\section*{Appendix: Fracture energy inferred from a gas-filled microcrack}

\subsection*{Forward model}

A circular crack of radius $a$ and volume $V$, buried in silicon under a thick bonded stiffener, holds $N$ hydrogen molecules at pressure $p$ and temperature $T$. The premises are linear elasticity without residual stress, zero external pressure, an ideal gas with $pV=Nk_BT$, fixed $N$ and $T$, and a constant fracture energy $G_c$ per unit crack area. For $V=Cpa^n$, with positive constants $C$ and $n$, the elastic energy is $pV/2$ and the free energy is
\begin{equation}
F=\frac{V^2}{2Ca^n}-Nk_BT\ln\frac{V}{V_0}+\pi a^2G_c ,
\end{equation}
where $V_0$ is a constant reference volume. The condition $\partial F/\partial V=0$ gives $V^2=Ca^nNk_BT$. The first term is then independent of $a$, and the second varies as $-(n/2)Nk_BT\ln a$. Defining the energy release rate $G$ by $dF/da=2\pi a(G_c-G)$ yields
\begin{equation}
G=\frac{nNk_BT}{4\pi a^2},\qquad
a_{\mathrm{eq}}=\sqrt{\frac{nNk_BT}{4\pi G_c}} ,
\label{eq:size}
\end{equation}
free of elastic constants. At $a_{\mathrm{eq}}$, where $G=G_c$, the curvature $d^2F/da^2=4\pi G_c$ is positive, so the equilibrium is stable.

Stiffener and substrate are modelled as one infinite isotropic solid of plane-strain modulus $E'$. Sneddon's solution gives an ellipsoidal cavity with full central opening $w$:
\begin{equation}
w=\frac{8pa}{\pi E'},\qquad
V=\frac{2\pi}{3}a^2w=\frac{16pa^3}{3E'} .
\label{eq:penny}
\end{equation}
Hence $n=3$. A clamped thin-plate blister of bending rigidity $D$ instead has $V=\pi pa^6/(192D)$ and $n=6$.

\subsection*{Data and inversion}

The following readings, made up for this exercise, describe a crack in equilibrium at $450\,^\circ\mathrm{C}$:
\begin{equation}
\begin{aligned}
T&=(723\pm5)\ \mathrm{K}, & N&=4.0 \times 10^{11}\ (\pm5\,\%),\\
a&=(40\pm2)\ \mu\mathrm{m}, & w&=(27\pm1)\ \mathrm{nm}.
\end{aligned}
\end{equation}
The uncertainties are independent standard errors. The unknowns are $G_c$, $p$ and $E'$. Equations~\eqref{eq:size} and \eqref{eq:penny}, with the gas law, give
\begin{equation}
G_c=\frac{3Nk_BT}{4\pi a^2},\qquad
p=\frac{3Nk_BT}{2\pi a^2w},\qquad
E'=\frac{12Nk_BT}{\pi^2aw^2}.
\label{eq:inverse}
\end{equation}
Since $N$, $T$ and $a$ fix the ratio $G_c/n$, interpreting them as a blister would double the inferred $G_c$.

\subsection*{Error propagation}

Let $\epsilon_x=\delta\ln x$ be the relative error of a reading $x$, with standard deviation $s_x$. To first order, Eq.~\eqref{eq:inverse} gives
\begin{equation}
\begin{aligned}
\delta\ln G_c&=\epsilon_N+\epsilon_T-2\epsilon_a,\\
\delta\ln p&=\epsilon_N+\epsilon_T-2\epsilon_a-\epsilon_w,\\
\delta\ln E'&=\epsilon_N+\epsilon_T-\epsilon_a-2\epsilon_w.
\end{aligned}
\end{equation}
Products of different errors average to zero by independence. With $s_0^2=s_N^2+s_T^2$, the variances and the covariance $c$ of $\ln G_c$ with $\ln E'$ are
\begin{equation}
\begin{aligned}
s_G^2&=s_0^2+4s_a^2, & s_p^2&=s_G^2+s_w^2,\\
s_E^2&=s_0^2+s_a^2+4s_w^2, & c&=s_0^2+2s_a^2.
\end{aligned}
\end{equation}
The inferred parameters are therefore
\begin{equation}
\begin{aligned}
G_c&=(0.60\pm0.07)\ \mathrm{J\,m^{-2}},\\
p&=(44\pm5)\ \mathrm{MPa},\\
E'&=(167\pm17)\ \mathrm{GPa}.
\end{aligned}
\end{equation}
The radius contributes $80\,\%$ of $s_G^2$, and the correlation coefficient is $\rho=c/(s_Gs_E)=0.66$.

\subsection*{Constraining the modulus}

The compiled silicon constants (Oses 2018; temperature not stated) are $C_{11}=165.64$, $C_{12}=63.94$ and $C_{44}=79.51$~GPa. Their Voigt averages, $\kappa=(C_{11}+2C_{12})/3$ and $\mu=(C_{11}-C_{12}+3C_{44})/5$, give
\begin{equation}
E'_V=\frac{4\mu(3\kappa+\mu)}{3\kappa+4\mu}=174\ \mathrm{GPa},
\end{equation}
within one standard error of the inferred $E'$. Assume now that $E'_V$ is the model's modulus at $T$, without uncertainty. For any $\lambda$, the estimator $\hat G_c=G_c(E'_V/E')^\lambda$ then returns the model's fracture energy from error-free data. Its relative variance, $s_G^2-2\lambda c+\lambda^2s_E^2$, is smallest at $\lambda=c/s_E^2=0.72$, where it equals $s_G^2(1-\rho^2)$. The constrained model thus gives
\begin{equation}
\hat G_c=(0.61\pm0.05)\ \mathrm{J\,m^{-2}},
\end{equation}
with the relative error reduced from $11.2\,\%$ to $8.4\,\%$.

The plot below shows the relative standard error of $\hat G_c$ against $\lambda$ for the stated reading errors, together with the contributions that add to it in quadrature: $|2-\lambda|s_a$ from the radius, $2\lambda s_w$ from the opening, and $|1-\lambda|s_0$ from $N$ and $T$. Raising $\lambda$ from zero trades the radius error for the opening error, and the total passes through its minimum at $\lambda=0.72$. Beyond $\lambda=1.43$ the total exceeds the unconstrained value $s_G$ (horizontal line), with the opening as its largest contribution.

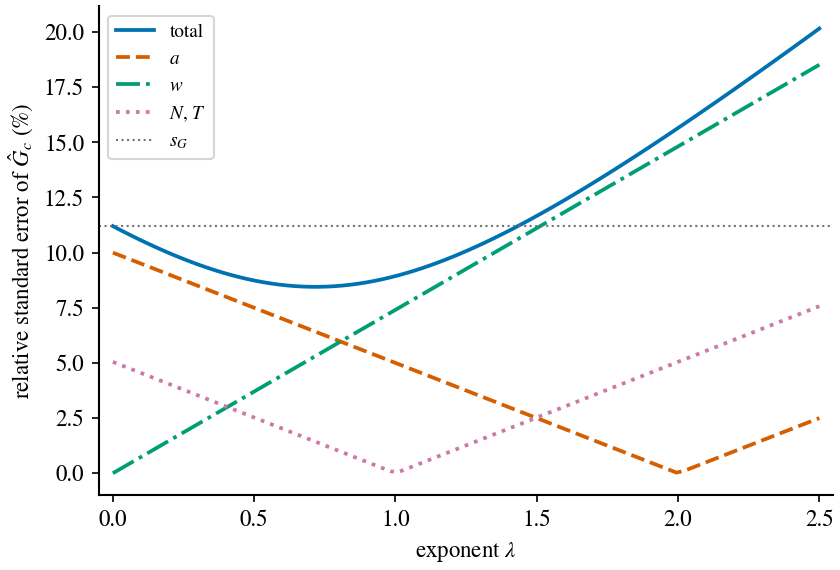

\end{document}